# Which "sites per wafer" goes into the wafer-to-wafer variance when edge images are missing?

## Question

I measure a linewidth on 6 wafers. The plan has 13 sites per wafer, 5 in the interior and 8 at the edge. Every interior image is usable, but some edge images fail and are removed, so the wafers end up with different numbers of readings. Here is a made-up data set of this kind. The sample standard deviation $s_i$ is formed with the divisor $n_i-1$.

| Wafer $i$ | Sites kept $n_i$ | Edge sites kept $h_i$ | Mean $\bar y_i$ (nm) | $s_i$ (nm) |
|---|---|---|---|---|
| 1 | 13 | 8 | 32.4 | 0.62 |
| 2 | 13 | 8 | 31.5 | 0.55 |
| 3 | 5 | 0 | 33.1 | 0.70 |
| 4 | 12 | 7 | 32.0 | 0.58 |
| 5 | 6 | 1 | 30.9 | 0.49 |
| 6 | 5 | 0 | 32.7 | 0.66 |

I want to split the scatter into a wafer-to-wafer variance $\sigma_A^2$ and a site-to-site variance $\sigma_E^2$. With $n$ readings on every wafer, the between-wafer mean square has expectation $\sigma_E^2+n\sigma_A^2$, so I would subtract the within-wafer mean square and divide by $n$.

What replaces $n$ here: the planned number of sites, the average number kept, or something else? And how much does the choice matter?

## Answer

For $a$ wafers with $n_i$ readings on wafer $i$ and $N$ readings in total, the divisor is the effective group size

$$n_0=\frac{1}{a-1}\left(N-\frac{1}{N}\sum_{i=1}^a n_i^2\right).$$

Problems 1 to 3 derive it, Problems 4 and 5 compare it with your two candidates, Problems 6 and 7 find the scatter of the resulting estimate and the effect of an edge offset, and Problem 8 treats your table.

### Model and notation

The reading at site $j$ of wafer $i$ is

$$y_{ij}=\mu+A_i+\varepsilon_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n_i,$$

where $\mu$ is a constant, $A_i$ is a random shift shared by all sites of wafer $i$, and $\varepsilon_{ij}$ is the deviation of the single site, measurement noise included. There are three premises.

1. The counts satisfy $a\ge2$, $n_i\ge1$ and $N>a$. A wafer with no reading left is not counted in $a$.
2. All $A_i$ and $\varepsilon_{ij}$ have mean zero and are mutually uncorrelated. Each $A_i$ has the finite variance $\sigma_A^2$ and each $\varepsilon_{ij}$ the finite variance $\sigma_E^2$. In particular, edge and interior sites have the same mean and the same variance.
3. Which images fail is independent of all $A_i$ and $\varepsilon_{ij}$. Expectations are taken at a given pattern of failures, so the $n_i$ are constants.

No form of distribution is assumed before Problem 6. The wafer means and the grand mean are

$$\bar y_i=\frac1{n_i}\sum_j y_{ij},\qquad \bar y=\frac1N\sum_{i,j}y_{ij}=\frac1N\sum_i n_i\bar y_i ,$$

so the grand mean gives every reading the same weight. The sums of squares and mean squares between wafers (A) and within wafers (E) are

$$\mathrm{SSA}=\sum_i n_i(\bar y_i-\bar y)^2,\qquad \mathrm{MSA}=\frac{\mathrm{SSA}}{a-1},$$

$$\mathrm{SSE}=\sum_{i,j}(y_{ij}-\bar y_i)^2,\qquad \mathrm{MSE}=\frac{\mathrm{SSE}}{N-a}.$$

I abbreviate $\bar n=N/a$, $S_2=\sum_i n_i^2$ and $S_3=\sum_i n_i^3$. The data are called balanced when all $n_i$ are equal.

### Problem 1: How much do the means scatter?

*Find the variance of a wafer mean and the variance of the grand mean.*

**Solution.** Averaging the model over the sites of one wafer gives

$$u_i\equiv\bar y_i-\mu=A_i+\bar\varepsilon_i ,$$

where $\bar\varepsilon_i$ is the average of $n_i$ uncorrelated site deviations and has variance $\sigma_E^2/n_i$. The wafer shift is the same at every site, so averaging does not reduce it. Since the two terms are uncorrelated,

$$v_i\equiv\operatorname{Var}(\bar y_i)=\sigma_A^2+\frac{\sigma_E^2}{n_i}.\tag{1}$$

Different wafers share no random term, so the $u_i$ are uncorrelated with each other. The grand mean deviates from $\mu$ by $\bar u=\sum_i n_iu_i/N$, and its variance is the sum of the $v_i$ with the squared weights:

$$\operatorname{Var}(\bar y)=\frac1{N^2}\sum_i n_i^2v_i=\frac{S_2}{N^2}\,\sigma_A^2+\frac{\sigma_E^2}{N}.\tag{2}$$

The site term depends on the total $N$ alone. The wafer term depends on how the readings are shared among the wafers, because $A_i$ enters the grand mean with the weight $n_i/N$.

### Problem 2: The within-wafer mean square

*Show that MSE is an unbiased estimator of the site variance for any set of counts allowed by premise 1.*

**Solution.** We need one identity, which will serve twice. For numbers $x_k$ with positive weights $w_k$, total weight $W=\sum_kw_k$ and weighted mean $\bar x=\sum_kw_kx_k/W$, expanding the square gives

$$\sum_kw_k(x_k-\bar x)^2=\sum_kw_kx_k^2-W\bar x^2.\tag{3}$$

In the residual $y_{ij}-\bar y_i=\varepsilon_{ij}-\bar\varepsilon_i$, both $\mu$ and $A_i$ have cancelled. Apply (3) with unit weights to the sites of wafer $i$ and take the expectation:

$$\mathrm E\Big[\sum_j(\varepsilon_{ij}-\bar\varepsilon_i)^2\Big]=n_i\sigma_E^2-n_i\frac{\sigma_E^2}{n_i}=(n_i-1)\sigma_E^2 .$$

A wafer with a single reading contributes zero on both sides. Summing over the wafers gives $\mathrm E[\mathrm{SSE}]=(N-a)\sigma_E^2$, and therefore

$$\mathrm E[\mathrm{MSE}]=\sigma_E^2.\tag{4}$$

In terms of the sample standard deviations, $\mathrm{SSE}=\sum_i(n_i-1)s_i^2$, so the counts, means and standard deviations in your table determine both mean squares.

### Problem 3: The between-wafer mean square

*Find the expectation of MSA and identify the coefficient of the wafer variance.*

**Solution.** The constant $\mu$ cancels from $\bar y_i-\bar y=u_i-\bar u$. Identity (3) with the weights $n_i$ gives

$$\mathrm{SSA}=\sum_i n_iu_i^2-N\bar u^2 .$$

Both $u_i$ and $\bar u$ have mean zero, so the expectations of their squares are the variances (1) and (2):

$$\mathrm E\Big[\sum_i n_iu_i^2\Big]=N\sigma_A^2+a\sigma_E^2,\qquad \mathrm E[N\bar u^2]=\frac{S_2}{N}\sigma_A^2+\sigma_E^2 .$$

Their difference is

$$\mathrm E[\mathrm{SSA}]=(a-1)\sigma_E^2+\Big(N-\frac{S_2}{N}\Big)\sigma_A^2 ,$$

and division by $a-1$ gives the central result:

$$\boxed{\mathrm E[\mathrm{MSA}]=\sigma_E^2+n_0\sigma_A^2,\qquad n_0=\frac{N-S_2/N}{a-1}.}\tag{5}$$

For balanced data, $N=an$ and $S_2=an^2$, so $n_0=(an-n)/(a-1)=n$, which is the formula in your question.

The subtracted term $S_2/N=\sum_i(n_i/N)\,n_i$ is the mean count of the wafer on which a randomly chosen reading lies. It arises because the deviations are measured from $\bar y$, which itself contains the wafer shifts. A wafer with many readings pulls $\bar y$ toward its own mean, and that part of its shift is missing from SSA.

### Problem 4: Where does the effective group size lie?

*Show that $n_0$ does not exceed the arithmetic mean of the counts, and find when the two are equal. Then bound $n_0$ from below.*

**Solution.** Write $n_i=\bar n+d_i$, so that $\sum_id_i=0$, and define the sample variance of the counts,

$$V_n=\frac1{a-1}\sum_id_i^2 .$$

The cross term drops out of $S_2=\sum_i(\bar n+d_i)^2$, leaving $S_2=N\bar n+(a-1)V_n$. Insert this in (5) and use $N-\bar n=(a-1)\bar n$:

$$\boxed{n_0=\bar n-\frac{V_n}{N}.}\tag{6}$$

Now $V_n$ is a sum of squares divided by a positive number, and it vanishes if and only if every $d_i$ is zero. Hence $n_0\le N/a$, with equality if and only if the data are balanced.

For the lower bound, let $p_k$ be the average of all products of $k$ counts taken from different wafers, with $p_0=1$. Then $p_1=\bar n$. Since $N^2-S_2=2\sum_{i<k}n_in_k=a(a-1)p_2$, equation (5) becomes

$$n_0=\frac{N^2-S_2}{(a-1)N}=\frac{p_2}{p_1}.$$

Newton's inequalities for real numbers state that $p_k^2\ge p_{k-1}p_{k+1}$ for $1\le k\le a-1$. All $p_k$ are positive here, so the ratio $p_{k+1}/p_k$ does not increase with $k$. The last of these ratios is the harmonic mean of the counts,

$$\frac{p_a}{p_{a-1}}=\frac{a}{\sum_i1/n_i}\equiv n_H .$$

Together with (6) this gives

$$1\le n_H\le n_0\le\bar n.\tag{7}$$

For two wafers, $p_2/p_1$ is itself the last ratio, and $n_0=n_H=2n_1n_2/(n_1+n_2)$. If one of the two wafers has a single reading, $n_0$ stays below 2 however many readings the other has, while $\bar n$ grows without limit.

### Problem 5: What does a wrong divisor cost?

*Construct an unbiased estimator of the wafer variance. Then suppose that each wafer has $m$ planned sites, of which $c\ge1$ interior sites are kept on every wafer, so that $c\le n_i\le m$. Find the bias from dividing by $\bar n$ or by $m$.*

**Solution.** Subtracting (4) from (5) leaves $n_0\sigma_A^2$, and $n_0$ is positive by (7). Thus

$$\hat\sigma_A^2=\frac{\mathrm{MSA}-\mathrm{MSE}}{n_0}\tag{8}$$

is unbiased. This statement refers to (8) as it stands, with a negative value retained when MSA falls below MSE.

With another divisor $g$, the expectation is $(n_0/g)\sigma_A^2$. For $g=\bar n$, it falls short of $\sigma_A^2$ by the fraction

$$D=1-\frac{n_0}{\bar n}=\frac{V_n}{a\bar n^2},\tag{9}$$

where (6) has been used.

The limits on the counts put a ceiling on $D$. Each product $(m-n_i)(n_i-c)$ is non-negative. Inserting $n_i=\bar n+d_i$ and summing gives

$$0\le\sum_i(m-n_i)(n_i-c)=a(m-\bar n)(\bar n-c)-(a-1)V_n ,$$

so that $D\le(m-\bar n)(\bar n-c)/[(a-1)\bar n^2]$. The dependence on $\bar n$ is removed by the identity

$$\frac{(m-c)^2}{4mc}-\frac{(m-\bar n)(\bar n-c)}{\bar n^2}=\frac{[(m+c)\bar n-2mc]^2}{4mc\,\bar n^2},$$

whose right side is non-negative. For every pattern of edge failures, therefore,

$$D\le\frac{(m-c)^2}{4mc\,(a-1)}.\tag{10}$$

For $g=m$, let $L=1-\bar n/m$ be the fraction of planned images that were removed. The fractional shortfall is

$$1-\frac{n_0}{m}=1-(1-L)(1-D)=L+(1-L)D\ge L.\tag{11}$$

The two wrong divisors behave differently as wafers are added under the same site plan. By (10), the bias from using the average count tends to zero. By (11), the relative bias from using the planned count is at least the fraction of images lost, whatever the number of wafers.

### Problem 6: How much does the estimate scatter?

*Assume in addition that the $A_i$ and $\varepsilon_{ij}$ are jointly Gaussian. Find the variance of the estimator (8), and decide whether replacing $n$ by $n_0$ in the balanced formula gives the variance of MSA.*

**Solution.** The expression for SSA in Problem 3 is a quadratic form,

$$\mathrm{SSA}=\sum_{i,k}B_{ik}u_iu_k,\qquad B_{ik}=n_i\delta_{ik}-\frac{n_in_k}{N},$$

with $\delta_{ik}$ the Kronecker symbol. The $u_i$ are now independent Gaussian variables with mean zero and variances $v_i$. Isserlis' theorem, which writes a Gaussian fourth moment as the sum of its three pairings, gives $\operatorname{Var}(\mathrm{SSA})=2\sum_{i,k}B_{ik}^2v_iv_k$. Written out,

$$\tfrac12\operatorname{Var}(\mathrm{SSA})=\sum_in_i^2v_i^2-\frac2N\sum_in_i^3v_i^2+\frac1{N^2}\Big(\sum_in_i^2v_i\Big)^2 .$$

Insert $n_iv_i=\sigma_E^2+n_i\sigma_A^2$ from (1). The coefficient of $\sigma_E^4$ is $a-2+1=a-1$. That of $\sigma_E^2\sigma_A^2$ is $2N-4S_2/N+2S_2/N=2(a-1)n_0$. That of $\sigma_A^4$ is

$$T=S_2-\frac{2S_3}{N}+\frac{S_2^2}{N^2}.$$

Complete the square, define $K=T-(a-1)n_0^2$, and multiply by $2/(a-1)^2$:

$$\operatorname{Var}(\mathrm{MSA})=\frac{2(\sigma_E^2+n_0\sigma_A^2)^2}{a-1}+\frac{2K\sigma_A^4}{(a-1)^2}.\tag{12}$$

The sign of $K$ follows from the eigenvalues of the symmetric matrix $B$. Its rows sum to zero, so one eigenvalue is zero. The other $a-1$ eigenvalues $\lambda_r$ have the sum $\operatorname{tr}B=(a-1)n_0$ and the sum of squares $\operatorname{tr}B^2=T$. Hence $n_0$ is their mean, and

$$K=\sum_{r=1}^{a-1}(\lambda_r-n_0)^2\ge0 .$$

For balanced data, $T=(a-1)n^2$ and $K=0$, so the first term of (12) is the balanced formula with $n_0$ in place of $n$. That replacement gives the right expectation of MSA, but it understates the variance whenever $K$ and $\sigma_A^2$ are both positive.

It remains to include MSE. A residual $\varepsilon_{ij}-\bar\varepsilon_i$ has covariance $\sigma_E^2/n_i-\sigma_E^2/n_i=0$ with its own wafer mean and shares no random term with the other wafer means. Uncorrelated jointly Gaussian variables are independent, so MSE is independent of MSA. By Cochran's theorem, SSE is $\sigma_E^2$ times a chi-square variable with $N-a$ degrees of freedom, which gives $\operatorname{Var}(\mathrm{MSE})=2\sigma_E^4/(N-a)$. Adding the two variances and dividing by $n_0^2$ yields

$$\operatorname{Var}(\hat\sigma_A^2)=\frac{2}{n_0^2}\left[\frac{(\sigma_E^2+n_0\sigma_A^2)^2}{a-1}+\frac{K\sigma_A^4}{(a-1)^2}+\frac{\sigma_E^4}{N-a}\right].\tag{13}$$

Every term is non-negative, and the first alone contributes at least $2\sigma_A^4/(a-1)$. This floor is set by the number of wafers, and no number of sites per wafer takes the variance below it.

### Problem 7: What if the edge has a different mean?

*Change premise 2 in one respect: add a constant offset $\Delta$ to every edge reading. Wafer $i$ keeps $h_i$ edge sites, and $H=\sum_ih_i$. Find the bias of (8). The Gaussian assumption is not needed.*

**Solution.** Each deviation that is squared in SSA or SSE now consists of a constant $b$ plus the same zero-mean random part $X$ as before. Since $\mathrm E[(b+X)^2]=b^2+\mathrm E[X^2]$, each expected sum of squares increases by the value it would take on the offsets alone.

The offsets shift the mean of wafer $i$ by $\Delta h_i/n_i$ and the grand mean by $\Delta H/N$. By (3), $\mathrm E[\mathrm{SSA}]$ increases by $\Delta^2G_A$ and $\mathrm E[\mathrm{SSE}]$ by $\Delta^2G_E$, where

$$G_A=\sum_i\frac{h_i^2}{n_i}-\frac{H^2}{N},\qquad G_E=H-\sum_i\frac{h_i^2}{n_i}.$$

The estimator then has the expectation

$$\mathrm E[\hat\sigma_A^2]=\sigma_A^2+\frac{\Delta^2}{n_0}\left[\frac{G_A}{a-1}-\frac{G_E}{N-a}\right].\tag{14}$$

The quantity $G_A=\sum_in_i(h_i/n_i-H/N)^2$ is zero when all wafers keep the same fraction of edge sites. Unequal losses make it positive, so that a fixed edge offset appears as a difference between wafers. The $G_E$ term acts in the opposite direction, because the offset also raises the MSE that is subtracted.

The coefficient of $\sigma_A^2$ in $\mathrm E[\mathrm{MSA}]$ is still $n_0$. The added term in (14) does not depend on $\sigma_A^2$, so when it is nonzero, no choice of divisor makes the estimator unbiased for all $\sigma_A^2$.

### Problem 8: The linewidth data with failed edge images removed

*For the table in the question, (a) find $n_0$, (b) estimate both variance components under premises 1 to 3, (c) compare the three divisors, (d) estimate the standard error of the wafer variance in the Gaussian model, and (e) find the bias caused by an assumed edge offset of 0.5 nm.*

**Solution.**

**(a)** Of the 78 planned images, $N=54$ remain on $a=6$ wafers. The average count is $\bar n=9$, and the sum of squared counts is $S_2=568$. Equation (5) gives

$$n_0=8.696.$$

Equation (6) gives the same value from the variance of the counts, $V_n=16.4$, which puts $n_0$ below $\bar n$ by $V_n/N=0.304$. The harmonic mean is $n_H=7.46$, so $n_0$ lies strictly between the two bounds in (7).

**(b)** The grand mean, weighted by the counts, is 32.020 nm. The wafers contribute to the sums of squares as follows.

| Wafer | $n_i(\bar y_i-\bar y)^2$ (nm²) | $(n_i-1)s_i^2$ (nm²) |
|---|---|---|
| 1 | 1.874 | 4.613 |
| 2 | 3.520 | 3.630 |
| 3 | 5.828 | 1.960 |
| 4 | 0.005 | 3.700 |
| 5 | 7.531 | 1.200 |
| 6 | 2.309 | 1.742 |
| Sum | 21.068 | 16.846 |

Dividing the sums by $a-1=5$ and $N-a=48$ gives MSA = 4.214 nm² and MSE = 0.351 nm². By (4) and (8), the estimates are

$$\hat\sigma_E^2=0.351\ \mathrm{nm}^2,\qquad \hat\sigma_A^2=0.444\ \mathrm{nm}^2 .$$

**(c)** The three divisors act on the same difference MSA − MSE.

| Divisor | Value | Estimate of $\sigma_A^2$ (nm²) | Shortfall (%) |
|---|---|---|---|
| Effective size $n_0$ | 8.696 | 0.444 | 0 |
| Average kept $\bar n$ | 9 | 0.429 | 3.37 |
| Planned $m$ | 13 | 0.297 | 33.1 |

With $m=13$ and $c=5$, the ceiling (10) is 4.92 %, and no pattern of edge failures on these wafers makes the shortfall from $\bar n$ larger than that. The removed images make up 30.8 % of the plan, and the shortfall from $m$ exceeds this fraction, as (11) requires.

The plot below shows the bounds of Problem 5 on both shortfalls against the average number of sites kept, for $a=6$, $m=13$ and $c=5$, with your data as the two points at $\bar n=9$. For any pattern of edge failures, the shortfall from dividing by $\bar n$ lies on or below the lowest curve, whose maximum is the ceiling (10). The shortfall from dividing by $m$ lies in the narrow band between the other two curves, so it closely follows the fraction $L$ of images lost and reaches 61.5 % when every edge image fails.

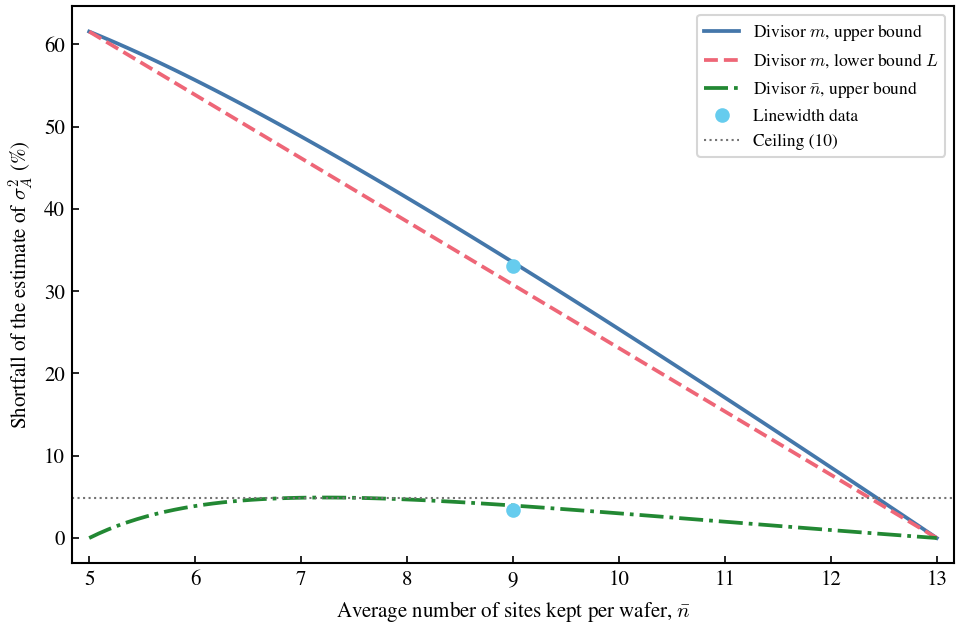

**(d)** The counts give $S_3=6588$, $T=434.6$ and $K=56.5$. Inserting the estimates from (b) for the unknown variances in (13) and taking the square root gives a standard error of 0.325 nm² for $\hat\sigma_A^2$. This is more than ten times the change of 0.0150 nm² caused by replacing $n_0$ with $\bar n$.

With the same variance components and no failed images, (13) would be evaluated with $n_0=m$, $K=0$ and $N=am$, giving 0.298 nm². The floor for this number of wafers, $\hat\sigma_A^2\sqrt{2/(a-1)}$, is 0.281 nm². It is more than four fifths of the present standard error, so halving the standard error requires more wafers, even if every edge image is recovered.

**(e)** The table has $H=24$ surviving edge sites, with $G_A=3.43$ and $G_E=9.90$. The bracket in (14) is positive for this pattern of losses, and the assumed offset raises the expectation of $\hat\sigma_A^2$ by 0.0138 nm². In this model the bias grows as $\Delta^2$ and is the same for wider or narrower edge lines.

Under premises 1 to 3, which have no such offset, the divisor for your data is $n_0=8.696$. The square roots of the two variance estimates are a wafer-to-wafer standard deviation of **0.666 nm** and a site-to-site standard deviation of **0.592 nm**.